# Where do the cavity ring-down formula and its error bars come from when the absorber fills part of the cavity?

## Question

I want to measure OH radicals in a process plasma by pulsed cavity ring-down at 308 nm. My mirrors are $L$ = 80 cm apart, and the plasma occupies $d$ = 20 cm of the axis. The formulas I have are for a *filled* cavity with mirror reflectivity $R$ and absorption coefficient $\alpha$:

$$\frac1\tau=c\left[\frac{1-R}{L}+\alpha\right],\qquad \alpha=\frac1c\left(\frac1\tau-\frac1{\tau_0}\right).$$

Here $c$ is the speed of light, and $\tau$ and $\tau_0$ are the decay times with and without the absorber. I also have two expressions for the standard deviation $\sigma_k$ of the measured decay rate $k=1/\tau$:

$$\frac{\sigma_k}{k}=\frac{2\sigma}{A}\sqrt{\frac{2\,\Delta t}{\tau}},\qquad \frac{\sigma_k}{k}=\frac1{\sqrt N}.$$

The first is for a fit to a trace of amplitude $A$, sampled in steps $\Delta t$ with white detector noise $\sigma$. The second is for $N$ counted photons.

What is the smallest model in which I can derive all of this by hand? What changes because the plasma does not fill the cavity? And why does the first error formula contain a factor $2\sqrt2$ while the second has no factor at all?

## Answer

The decay needs one variable, the energy of a pulse that bounces between the mirrors. The fit needs two basis functions, one for each unknown. The counting needs one photon with two states, inside the cavity or gone. Each of these problems has a closed solution, and your formulas are limits of those solutions. For your geometry, the expression for $\alpha$ must be multiplied by $L/d$.

### 1. One pulse between two mirrors

Take the following premises.

- Both mirrors have power reflectivity $R$, with $0<R<1$. The refractive index between them is 1, so a round trip takes $t_r=2L/c$.
- One pulse, shorter than $t_r$, is injected, and the source is then off. Successive output pulses do not overlap, so we follow energies and need no phases.
- The absorber has one transition, with cross-section $s$ and lower-level number density $\rho$, so that $\alpha=s\rho$. The cross-section is constant across the spectrum of the pulse. The upper level is taken as empty and $\rho$ as constant during the decay, which excludes saturation.
- The absorber is a uniform slab of length $d$. By the Beer–Lambert law, one pass transmits the fraction $e^{-\alpha d}$ of the energy.
- All other losses together transmit $e^{-b}$ per pass. Both $b$ and $R$ are the same on and off the absorption line.

A round trip contains two reflections and two passes through the slab, wherever the slab sits. It multiplies the energy by

$$R^2e^{-2b}e^{-2\alpha d}=e^{-2\Lambda},\qquad \Lambda=-\ln R+b+\alpha d .$$

I will call $\Lambda$ the loss per pass. At each arrival the output mirror transmits the same fraction of the pulse, so the output energies form a geometric sequence, $E_j=E_0e^{-2\Lambda j}$ with $j=0,1,2,\dots$ Put the time origin at the first output pulse. Pulse $j$ then arrives at $t_j=jt_r$, and $E_j=E_0e^{-kt_j}$ with

$$k=\frac1\tau=\frac{2\Lambda}{t_r}=\frac cL\left(-\ln R+b+\alpha d\right).\tag{1}$$

No expansion in the losses has been made. Note the convention: $\tau$ is the $1/e$ time of the energy.

For the reference decay, tune off the line to where $\alpha=0$. The loss is then $\Lambda_0=-\ln R+b$, and the rate is $k_0=1/\tau_0=c\Lambda_0/L$. Subtraction gives

$$\alpha=\frac{L}{c\,d}\left(\frac1\tau-\frac1{\tau_0}\right).\tag{2}$$

The pulse energy does not appear in (1), and both $R$ and $b$ have dropped out of (2).

To recover your formulas, set $d=L$ and $b=0$, and expand

$$-\ln R=(1-R)+\tfrac12(1-R)^2+\dots$$

Your expression for $1/\tau$ is (1) to first order in $1-R$. Your expression for $\alpha$ is (2) with $d=L$, and it needs no such expansion, because the mirror term cancels whole.

If the absorber is not uniform, the transmissions of its thin slices multiply, and $\alpha d$ becomes $\int\alpha\,dz$ along the axis. With a constant cross-section, the two decay rates therefore determine the column density

$$\int\rho\,dz=\frac{L\,(k-k_0)}{c\,s}.$$

Turning this into a density takes separate knowledge of the length or profile. It counts molecules in the lower level of the probed transition; a total OH density would also need the fraction of molecules in that level.

### 2. The decay in numbers

Keep your $L$ and $d$. For the rest I assume round model values: $R$ = 0.998, $b$ = 0.0001, $s$ = 1 × 10⁻¹⁶ cm² and $\rho$ = 1 × 10¹¹ cm⁻³. All results below belong to this model and are not data on OH or on a particular plasma.

| Quantity | Model value |
|---|---|
| Round-trip time $t_r$ | 5.34 ns |
| Absorption coefficient $\alpha$ | 1.00 × 10⁻⁵ cm⁻¹ |
| Absorption per pass $\alpha d$ | 2.00 × 10⁻⁴ |
| Loss per pass off the line, $\Lambda_0$ | 0.002102 |
| Loss per pass on the line, $\Lambda$ | 0.002302 |
| Decay time off the line, $\tau_0$ | 1270 ns |
| Decay time on the line, $\tau$ | 1159 ns |

A slab that removes 0.020 % of the energy in one pass shortens the decay time by 8.69 %. The reason is that (1) compares $\alpha d$ with the other losses: $1-\tau/\tau_0=\alpha d/\Lambda$. In one decay time the light makes $1/\Lambda$ = 434 passes, which amount to 86.9 m of path inside the slab.

The filled-cavity formula applied to these decay times returns 2.50 × 10⁻⁶ cm⁻¹. That is $\alpha d/L$, the average over the whole mirror spacing. Replacing $-\ln R$ by $1-R$ lowers the mirror loss by 0.10 %.

The choice of reference matters as well. Suppose that the plasma itself causes the loss $b$ and that you record $\tau_0$ with the plasma off. Equation (2) then returns $\alpha+b/d$, which here is 1.50 times the true value.

### 3. The smallest fit: two samples

Let each sample be the mean of $m$ consecutive output pulses, so that $\Delta t=mt_r$. Averaging a geometric sequence in equal blocks gives another geometric sequence, so the data are

$$y_n=Ae^{-nx}+\varepsilon_n,\qquad x=k\,\Delta t=2m\Lambda,\qquad n=0,\dots,M-1 .$$

Thus $A$ is the noise-free value of the first sample, $M$ is the number of samples, and $x$ is the step in units of $\tau$. White noise means that the $\varepsilon_n$ are independent, with mean zero and a common variance $\sigma^2$. The baseline is known to be zero. Both $A$ and $k$ are unknown, and errors in the fitted values are calculated to first order in the noise.

Two unknowns need at least two samples. For $M=2$ the fitted curve passes through both points, and the estimate is

$$\hat k=\frac1{\Delta t}\ln\frac{y_0}{y_1}.$$

Expanding the logarithm gives the error $\delta k=(\varepsilon_0-e^{x}\varepsilon_1)/(A\,\Delta t)$. The variances of the two independent terms add, so

$$\frac{\sigma_k}{k}=\frac\sigma A\,\frac{\sqrt{1+e^{2x}}}{x}.\tag{3}$$

This diverges for small $x$, where the two samples hardly differ, and for large $x$, where the second one is lost in the noise. If the separation is varied at fixed $\sigma/A$, the derivative vanishes at $x=1+e^{-2x}$, that is, at $x$ = 1.11. The best pair of samples gives $\sigma_k/k$ = 2.88 $\sigma/A$.

### 4. Any number of samples: two basis functions

With more samples the problem stays two-dimensional. Small changes of the parameters change the model curve by

$$\delta y_n=\left(\delta A-A\,\Delta t\,n\,\delta k\right)e^{-nx},$$

which lies in the plane spanned by $e^{-nx}$ and $ne^{-nx}$. To first order in the noise, least squares is the orthogonal projection of the noise vector onto this plane.

Choose an orthogonal basis for it. With all sums running from $0$ to $M-1$, define

$$S=\sum_n e^{-2nx},\qquad \bar n=\frac1S\sum_n n\,e^{-2nx},\qquad V=\frac1S\sum_n(n-\bar n)^2e^{-2nx}.$$

These are the total weight, the mean and the variance of the index $n$ under the weights $e^{-2nx}$. The two vectors

$$u_n=e^{-nx},\qquad v_n=(n-\bar n)\,e^{-nx}$$

are orthogonal by the definition of $\bar n$, and their squared lengths are $S$ and $SV$. In this basis

$$\delta y_n=\left(\delta A-A\,\Delta t\,\bar n\,\delta k\right)u_n-A\,\Delta t\,\delta k\;v_n .$$

The free amplitude can match any noise component along $u$, whatever $\delta k$ is. The error of the rate is therefore fixed by the component along $v$:

$$\delta k=-\frac{\sum_n v_n\varepsilon_n}{A\,\Delta t\,SV}.\tag{4}$$

The numerator has variance $\sigma^2SV$, which gives

$$\frac{\sigma_k}{k}=\frac\sigma A\,\frac1{x\sqrt{SV}}.\tag{5}$$

The sum $S$ is geometric. Differentiating its logarithm twice gives $V=\tfrac14\,d^2\ln S/dx^2$, so

$$S=\frac{1-e^{-2Mx}}{1-e^{-2x}},\qquad V=\frac14\left[\frac1{\sinh^2x}-\frac{M^2}{\sinh^2Mx}\right].\tag{6}$$

Equations (5) and (6) solve the fit for every step size and every $M\ge2$. At $M=2$ they give $SV=1/(1+e^{2x})$, which reproduces (3).

If the noise is also Gaussian, the Fisher information matrix consists of the scalar products of $\partial y_n/\partial A$ and $\partial y_n/\partial k$, divided by $\sigma^2$. The $kk$ element of its inverse is $\sigma^2/(A^2\Delta t^2SV)$, the same variance as in (5). By the Cramér–Rao inequality, no unbiased estimator of $k$ then has a smaller one.

**The long record.** For $M\to\infty$ the product is $SV=e^{-2x}/(1-e^{-2x})^3$, and

$$\frac{\sigma_k}{k}=\frac\sigma A\sqrt{\frac{8e^{-x}\sinh^3x}{x^2}}=\frac\sigma A\sqrt{8x}\,\left(1-\frac x2+\dots\right).\tag{7}$$

The leading term for $x=\Delta t/\tau\ll1$ is your formula:

$$\frac{\sigma_k}{k}=\frac{2\sigma}{A}\sqrt{\frac{2\,\Delta t}{\tau}}.\tag{8}$$

**The factor $2\sqrt2$.** In this limit $S\to1/(2x)$ and $V\to1/(4x^2)$. The weights $e^{-2nx}$ decay twice as fast as the signal, so the effective number of samples is $\tau/(2\Delta t)$, and their standard deviation in time is $\tau/2$. The first fact supplies the $\sqrt2$ in (8), and the second supplies the 2.

If $A$ were known, you would project on $ne^{-nx}$ itself, whose squared length is $S(V+\bar n^2)$. For the long record this equals $SV(1+e^{-2x})$, which tends to $2SV$. Knowing the amplitude would thus halve the variance and give $(2\sigma/A)\sqrt{\Delta t/\tau}$. Equation (8) already includes the cost of fitting $A$.

**A finite record.** Let $x\to0$ at a fixed record length $\theta=Mx$, measured in decay times. Equation (6) shows that (8) is then multiplied by

$$\left[\left(1-e^{-2\theta}\right)\left(1-\frac{\theta^2}{\sinh^2\theta}\right)\right]^{-1/2},$$

which exceeds 1 and tends to 1 as $\theta\to\infty$.

**Numbers.** Assume $m$ = 2 and $\sigma/A$ = 0.01. Then $\Delta t$ = 10.7 ns and $x$ = 0.00921, and (8) predicts a relative error of 0.2714 %. The closed solution gives:

| Samples $M$ | Record length $\theta$ | $\sigma_k/k$ in % | Ratio to (8) |
|---|---|---|---|
| 100 | 0.921 | 0.601 | 2.213 |
| 200 | 1.84 | 0.342 | 1.259 |
| 400 | 3.68 | 0.275 | 1.013 |
| $\infty$ | $\infty$ | 0.270 | 0.995 |

The last ratio lies below 1 by about $x/2$, as (7) requires. The long record gives an error 10.7 times smaller than the best pair of samples.

Your formula holds only where the step is short and the record is long, as the figure shows by comparing (8) with the closed solution for $M=2$, $10$, 100 and $\infty$ at fixed $\sigma/A$. As the step $x$ shrinks, each finite record follows the long-record curve until it spans only a few decay times, then passes through a minimum and rises as $1/x$. At the other end, the long-record curve itself departs from (8) as the step approaches $\tau$.

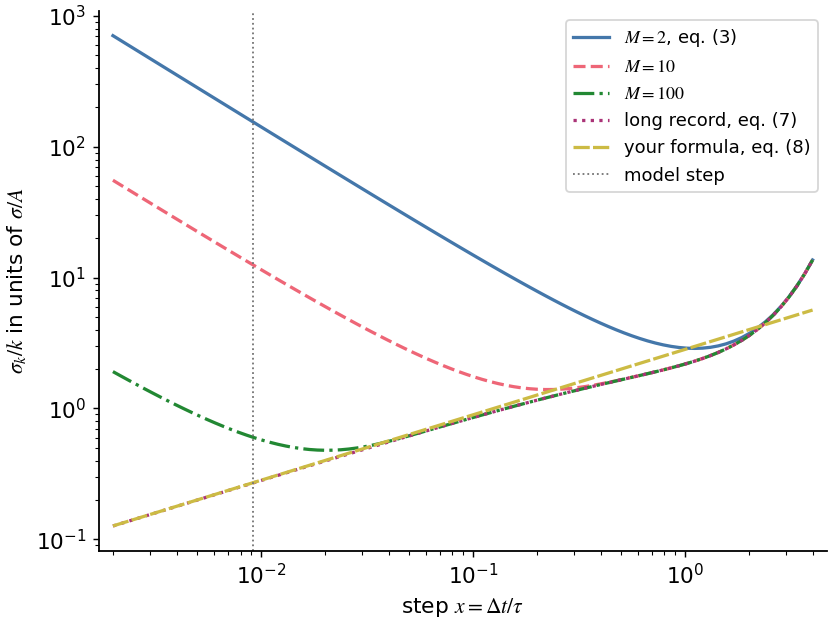

Equation (8) contains the noise and the step in the combination $\sigma^2\Delta t$. If the noise of a sample is the mean of independent, equally noisy contributions from its $m$ pulses, then $\sigma^2\propto1/m$ while $\Delta t\propto m$. At leading order in $x$, regrouping the same pulses into more samples then gains nothing.

### 5. Counting: one photon with two states

Now replace the detector by a counter with no dark counts and no dead time, and let the record be unlimited. Treat the photons as independent.

A photon that is inside the cavity is still inside one round trip later with probability $e^{-2\Lambda}$. Its probability of being counted at arrival $j$ is therefore $e^{-2\Lambda j}$ times a factor that contains the mirror transmission and the detector efficiency and does not depend on $j$. That factor cancels when we restrict attention to the photons that are counted. In bins of width $\Delta t$, the bin number of such a photon has the geometric distribution

$$P(n)=(1-e^{-x})\,e^{-nx},$$

with mean and variance

$$\mu=\frac1{e^x-1},\qquad \operatorname{Var}n=\frac1{4\sinh^2(x/2)}=-\frac{d\mu}{dx}.$$

For $N$ counted photons with average bin number $\hat\mu$, the log-likelihood is $N[\ln(1-e^{-x})-x\hat\mu]$. For $\hat\mu>0$ its maximum lies at

$$\hat k=\frac1{\Delta t}\ln\left(1+\frac1{\hat\mu}\right).$$

The average $\hat\mu$ has variance $\operatorname{Var}n/N$. Dividing by $(d\mu/dx)^2$ gives the variance of the estimated $x$ in the limit of large $N$, namely $1/(N\operatorname{Var}n)$. Hence

$$\frac{\sigma_k}{k}=\frac{\sinh(x/2)}{x/2}\,\frac1{\sqrt N}.\tag{9}$$

For fine bins the prefactor tends to 1, and this is your second formula. At the model's $x$ the prefactor exceeds 1 by 3.5 × 10⁻⁶; for bins a whole decay time wide it is 1.042.

In the limit of fine bins we can drop the condition of large $N$. An arrival time has the density $ke^{-kt}$, whose mean and standard deviation both equal $\tau$. The average of $N$ arrival times is therefore an unbiased estimate of $\tau$ with relative error $1/\sqrt N$, for every $N$. **The prefactor is 1 because an exponential distribution has a standard deviation equal to its mean.**

For the rate, use the sum $T$ of the arrival times, which has the gamma density $k^NT^{N-1}e^{-kT}/(N-1)!$. For $N\ge3$, integration gives

$$\left\langle\frac1T\right\rangle=\frac{k}{N-1},\qquad \left\langle\frac1{T^2}\right\rangle=\frac{k^2}{(N-1)(N-2)}.$$

So $(N-1)/T$ is an unbiased estimate of $k$, with relative error $1/\sqrt{N-2}$. None of these estimates uses the amplitude, since $P(n)$ does not contain it.

**The estimator matters.** Suppose you put the histogram of counts through the unweighted fit of section 4. Take independent Poisson counts with mean total $N$. Bin $n$ then has mean and variance $Ae^{-nx}$, with $A\to Nx$ for small $x$. Equation (4) still holds, but the noise now depends on $n$. With $w=nx$ and $\bar nx\to\tfrac12$,

$$\sum_n v_n^2e^{-nx}\to\frac1{x^3}\int_0^\infty\left(w-\tfrac12\right)^2e^{-3w}\,dw=\frac{5}{108\,x^3},\qquad SV\to\frac1{8x^3}.$$

Inserting these into the variance of (4) gives

$$\left(\frac{\sigma_k}{k}\right)^2=\frac{\sum_nv_n^2e^{-nx}}{A\,x^2(SV)^2}\to\frac{80}{27\,N}.$$

The unweighted fit has an error 1.72 times that of the maximum-likelihood estimate from the same photons.

### 6. From the rate to the absorption coefficient

Let the decays on and off the line have independent noise, and let $L$, $d$ and $s$ be known. Write $r=\sigma_k/k$ and $r_0=\sigma_{k_0}/k_0$. The two variances add in (2):

$$\sigma_\alpha=\frac{L}{c\,d}\sqrt{\sigma_k^2+\sigma_{k_0}^2}=\frac1d\sqrt{\Lambda^2r^2+\Lambda_0^2r_0^2},\qquad \sigma_\rho=\frac{\sigma_\alpha}{s}.\tag{10}$$

For a weak absorber, $\alpha d\ll\Lambda_0$, with the same $\sigma/A$ or the same $N$ in both decays, the two terms become equal. With long records and fine steps, (8) and (9) then give

$$\sigma_\alpha=\frac4d\,\frac\sigma A\,\Lambda_0^{3/2}\sqrt{\frac{c\,\Delta t}{L}}\quad\text{(white noise)},\qquad \sigma_\alpha=\frac{\sqrt2\,\Lambda_0}{d\sqrt N}\quad\text{(counting)}.$$

At fixed $\sigma/A$ and $\Delta t$, lowering the loss helps twice: it reduces the rate against which the absorber is measured, and it puts more samples into the decay. At fixed $N$ the second gain is absent. In both cases the error is $L/d$ times that of a filled cavity with the same $\Lambda_0$.

For numbers, use (10) with the long-record result (7) or the counting result (9), each at the $x$ of its own decay. Take the same $\sigma/A$ as before for both traces, or an assumed $N$ = 100000 counts in each decay.

| One pair of decays | White noise | Counting |
|---|---|---|
| $r$ in % | 0.270 | 0.316 |
| $r_0$ in % | 0.258 | 0.316 |
| $\sigma_\alpha$ in cm⁻¹ | 4.13 × 10⁻⁷ | 4.93 × 10⁻⁷ |
| $\sigma_\rho$ in cm⁻³ | 4.13 × 10⁹ | 4.93 × 10⁹ |
| $\sigma_\alpha/\alpha$ in % | 4.13 | 4.93 |

The relative error of $\alpha$ is larger than that of either rate, because $\alpha$ comes from their difference. Averaging $K$ independent pairs under unchanged conditions divides it by $\sqrt K$.

Equating (8) to $1/\sqrt N$ gives the number of counts that matches one noisy trace:

$$N=\left(\frac A\sigma\right)^2\frac{\tau}{8\,\Delta t}.$$

For the model this is 1.36 × 10⁵. The assumed count is smaller, and accordingly the counting column has the larger errors.

### 7. The model and your formulas side by side

| Your formula | Model result | Conditions that reduce one to the other |
|---|---|---|
| $1/\tau=c[(1-R)/L+\alpha]$ | (1) | $d=L$, $b=0$, first order in $1-R$ |
| $\alpha=(1/\tau-1/\tau_0)/c$ | (2) | $d=L$, the same $R$ and $b$ in both decays |
| $\sigma_k/k=(2\sigma/A)\sqrt{2\Delta t/\tau}$ | (5) and (6) | $\Delta t\ll\tau\ll M\Delta t$, with $A$ and $k$ fitted, known baseline, first order in the noise |
| $\sigma_k/k=1/\sqrt N$ | (9) | $\Delta t\ll\tau$, with $N\gg1$, unlimited record, no background counts, maximum-likelihood estimate |